# Auger matrix correction for carbon on tungsten: what the cosine law contributes

**The question.** I want the carbon coverage of a tungsten contact from its carbon Auger signal, with graphite as the reference. Tungsten and graphite send back different numbers of electrons, so the backscattering factor $r$ does not cancel. The usual expression for $r$ has a factor 2 in front, which comes from assuming that backscattered electrons leave with a cosine distribution. Here I drop that assumption, derive the first correction and follow it into the coverage.

## Conventions and premises

- $\alpha$ is the angle of incidence of the primary beam and $\theta$ the exit angle of a backscattered electron, both measured from the surface normal. I write $\mu=\cos\theta$, with $0<\mu\le1$.
- $d\eta/dE$ is the number of backscattered electrons per primary electron and per unit energy. Its integral is $\eta$.
- $\sigma(E)$ is the cross section for ionising the core level that feeds the Auger line. It vanishes below the threshold $E_K$.
- $r_M(E_A)$ is the backscattering factor of matrix $M$ for the Auger line at energy $E_A$. The energy $E_A$ labels the line, while the integral for $r$ starts at $E_K$.
- Electrons cross an atomic layer in a straight line without changing energy. Primary and backscattered fluxes are taken as constant over the Auger escape depth.
- The carbon layer leaves the backscattering of tungsten unchanged. Auger yield, beam and detector are the same for sample and reference.

## Where the assumption enters

Take a layer with $n$ atoms per area. A primary electron has a path in it that is longer than the thickness by $1/\cos\alpha$, so it produces $n\,\sigma(E_p)/\cos\alpha$ ionisations. A backscattered electron gains the factor $1/\mu$. With the mean

$$M(E)=\left\langle \frac{1}{\cos\theta}\right\rangle$$

over the electrons leaving at energy $E$, the backscattered electrons add $n\int M(E)\,(d\eta/dE)\,\sigma(E)\,dE$. The ratio of the two contributions is

$$r=\cos\alpha\int_{E_K}^{E_p} M(E)\,\frac{d\eta}{dE}\,\frac{\sigma(E)}{\sigma(E_p)}\,dE .$$

No angular law has been used so far. A cosine distribution per solid angle means a probability density $w(\mu)=2\mu$, and then

$$M=\int_0^1\frac{2\mu}{\mu}\,d\mu=2,\qquad r=2\cos\alpha\int_{E_K}^{E_p}\frac{d\eta}{dE}\,\frac{\sigma(E)}{\sigma(E_p)}\,dE .$$

So the whole assumption sits in one number, $M=2$.

## How $r$ reaches the composition

First the dilute alloy, A in B. I set the atomic density to $N=a^{-3}$ and the attenuation length to $\lambda\propto a^{3/2}E^{1/2}$, and let the alloy take $N$, $\lambda$ and $r$ from B. Integrating over depth gives, with one common constant,

$$I_A\propto X_A\,a_B^{-3}\,a_B^{3/2}\,[1+r_B(E_A)],\qquad I_{A0}\propto a_A^{-3}\,a_A^{3/2}\,[1+r_A(E_A)].$$

In the dilute limit $X_B$ and $I_B/I_{B0}$ both tend to 1. Hence

$$\frac{X_A}{X_B}=F\,\frac{I_A/I_{A0}}{I_B/I_{B0}},\qquad F=\frac{1+r_A(E_A)}{1+r_B(E_A)}\left(\frac{a_B}{a_A}\right)^{3/2}.$$

My carbon is not spread through the tungsten. It lies on top, so I redo the depth sum. The layer gives $I\propto n\,(1+r_W)$. Graphite is a stack of layers with areal density $n_g$ and spacing $d$. For Auger electrons collected along the normal, each overlying layer transmits $q=e^{-d/\lambda}$, and the geometric series gives $I_0\propto n_g(1+r_C)/(1-q)$. The coverage in units of one graphite layer is therefore

$$\Theta=\frac{n}{n_g}=G\,\frac{I}{I_0},\qquad G=\frac{1+r_C}{1+r_W}\,\frac{1}{1-q}.$$

With A = C and B = W, the backscattering bracket is the one in $F$. The lattice factor has been replaced by $1/(1-q)$. Any change of $r_C$ and $r_W$ thus multiplies $F$ and $G$ by the same number.

## Dropping the cosine law

I expand the departure from $2\mu$ in polynomials that are orthogonal with weight $\mu$ on $0<\mu<1$. The first one after the constant is $3\mu-2$, so to first order

$$w(\mu)=2\mu\,[1+b\,(3\mu-2)].$$

The normalisation is untouched because $\int_0^1\mu(3\mu-2)\,d\mu=0$. The coefficient follows from the mean exit cosine,

$$\langle\mu\rangle=\frac{2}{3}+\frac{b}{6}\quad\Rightarrow\quad b=6\langle\cos\theta\rangle-4,$$

and the mean path factor becomes

$$M=2\int_0^1[1+b\,(3\mu-2)]\,d\mu=2-b .$$

A positive $b$ means exits closer to the normal, shorter paths through the layer and a smaller $r$. If $b$ varies with energy, the correction is

$$\delta r=-\cos\alpha\int_{E_K}^{E_p} b(E)\,\frac{d\eta}{dE}\,\frac{\sigma(E)}{\sigma(E_p)}\,dE .$$

If it does not, $r$ is replaced by $r(1-b/2)$. Putting this into the bracket and expanding the logarithm to first order in $b_W$ and $b_C$, I get

$$\delta\ln G=\delta\ln F=\frac{1}{2}\left[\frac{b_W\,r_W}{1+r_W}-\frac{b_C\,r_C}{1+r_C}\right].$$

Two consequences:

1. If both solids have the same $b$, the bracket reduces to $b\,(r_W-r_C)/[(1+r_W)(1+r_C)]$. The two errors partly cancel.
2. If $b_W$ and $b_C$ have opposite signs, the two errors add.

So I need the sign of $b$ for each solid, and for that a model of how the electrons come out.

## What sets the sign of $b$

Let $S(\tau)$ be the density of last collisions at depth $\tau$, measured in mean free paths. I assume that the last collision is isotropic and that the straight flight to the surface survives with probability $e^{-\tau/\mu}$. The exit distribution is then

$$w(\mu)\propto\int_0^\infty S(\tau)\,e^{-\tau/\mu}\,d\tau .$$

A constant $S$ gives $w\propto\mu$. In this model, a depth-independent density of last collisions produces the cosine law, and a slope in $S$ breaks it.

**Tungsten model.** I let electrons arrive from many collisions deep inside, with a density that rises inwards: $S\propto1+g\tau$, with an assumed slope $g=$ 1.5. Then $w\propto\mu(1+g\mu)$. This is already of the first-order form, with

$$b_W=\frac{g}{3+2g},$$

which is 0.250. No higher polynomial appears.

**Graphite model.** Here I assume that a single collision turns the electron round. At normal incidence the primary beam feeds these collisions as $S\propto e^{-\tau}$, with the same mean free path on the way in and out. The integral gives $w\propto\mu/(1+\mu)$, so

$$\langle\mu\rangle=\frac{\ln2-1/2}{1-\ln2},\qquad M_C=\frac{\ln2}{1-\ln2}.$$

The first-order coefficient $b_C=6\langle\mu\rangle-4$ is −0.223, which gives $2-b_C=$ 2.22. The full mean is $M_C=$ 2.26. The difference comes from the higher polynomials.

The signs are opposite, so this is the case in which the errors add.

## Size for a carbon monolayer on tungsten

The beam has 3000 eV and comes in along the normal, so $\cos\alpha=1$. For the rest I use a model with these assumed parameters:

- threshold $E_K=$ 300 eV and $\sigma\propto(\ln U)/U$, where $U=E/E_K$;
- backscattering coefficients $\eta_W=$ 0.45 and $\eta_C=$ 0.08;
- a flat spectrum, $d\eta/dE=\eta/E_p$ from zero to $E_p$, with an angular shape that is the same at every energy;
- $\lambda=$ 0.9 nm for the carbon Auger electrons in graphite.

With $U_p=E_p/E_K$ and the cosine law, the integral closes:

$$r=\frac{2\eta}{\ln U_p}\int_1^{U_p}\frac{\ln U}{U}\,dU=\eta\ln U_p .$$

This gives $r_W=$ 1.04 and $r_C=$ 0.184.

Now the correction to $\ln G$, solid by solid. The middle column is the first-order formula. The last one uses the full $M$ of each model and keeps the logarithm unexpanded.

| Cosine law dropped for | First order | Full model |
|---|---|---|
| tungsten | 0.0636 | 0.0657 |
| graphite | 0.0174 | 0.0199 |
| both | 0.0810 | 0.0857 |

Tungsten has the larger share. The first-order total is within a tenth of the full one. In the full model, $G$ and $F$ must be multiplied by 1.089.

To turn this into a coverage I take the graphite lattice constants $a=$ 2.461 Å (listed by Wikipedia) and $c=$ 6.7076 Å (listed by Lebedeva, 2016). The cell has two layers with two atoms each, so $d=c/2$ and

$$n_g=\frac{4}{\sqrt3\,a^2},$$

which is 3.81 × 10¹⁵ cm$^{-2}$. A complete layer, $\Theta=1$, has the signal ratio $I/I_0=1/G$:

- with the cosine law, 0.535;
- with the model distributions, 0.491.

Suppose the surface follows the model distributions and I evaluate its signal with the cosine law. I then report $\Theta=$ 0.918 for a layer that is complete. The shortfall is 8.21 %, or 3.13 × 10¹⁴ carbon atoms per cm$^2$. The relative shortfall does not depend on $\lambda$, because $1-q$ cancels in the ratio.

## A bound that needs no collision model

The slope and the single-collision picture are my assumptions, so I also want limits without them. A linear shape $1+b(3\mu-2)$ must not go negative for any exit angle. At $\mu=1$ this requires $b\ge-1$, and at $\mu=0$ it requires $b\le1/2$. The upper end is the distribution $w=3\mu^2$, a cosine-squared law per solid angle.

The corrected $G$ rises with $b_W$ and falls with $b_C$, so its extremes lie at opposite ends of the two ranges. With the same $r_W$ and $r_C$, the factor on $G$ lies between 0.766 and 1.23 for every pair of linear shapes. If both solids follow the cosine-squared law, it is 1.10.

Which solid's exit distribution matters more for the factor on $G$? The plot shows this factor against $b_W$ for the two limits of $b_C$ and for the full graphite model, with $r_W=$ 1.04 and $r_C=$ 0.184 from the cosine law held fixed. It changes more along each curve than from one curve to another, so tungsten matters more; where the two models meet, the factor is 1.089.

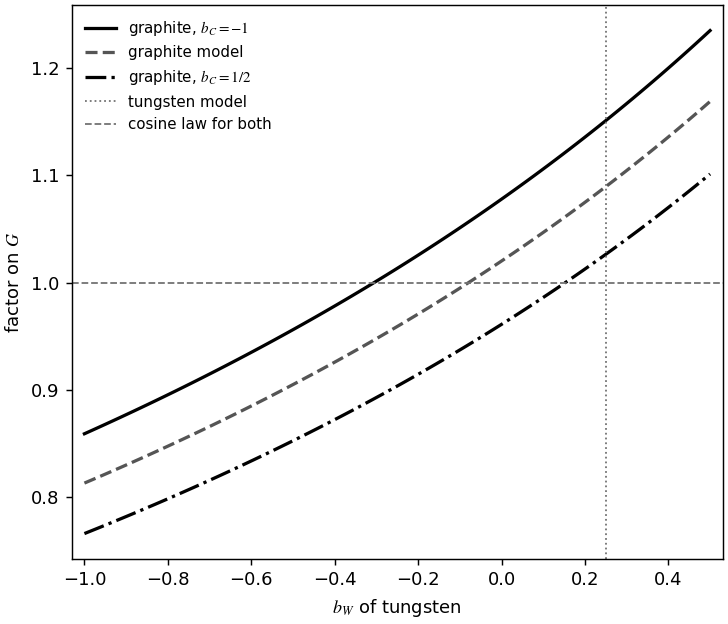

## What I take from this

The cosine law enters the matrix correction through the mean of $1/\cos\theta$, and its first correction replaces 2 by $2-b$ with $b=6\langle\cos\theta\rangle-4$. For carbon on tungsten against graphite, the model gives the two solids opposite signs of $b$, and the cosine evaluation reads the coverage low by 8.21 %. For each solid, the number that replaces the factor 2 in $r$ is the mean of $1/\cos\theta$, weighted over energy with $(d\eta/dE)\,\sigma(E)$.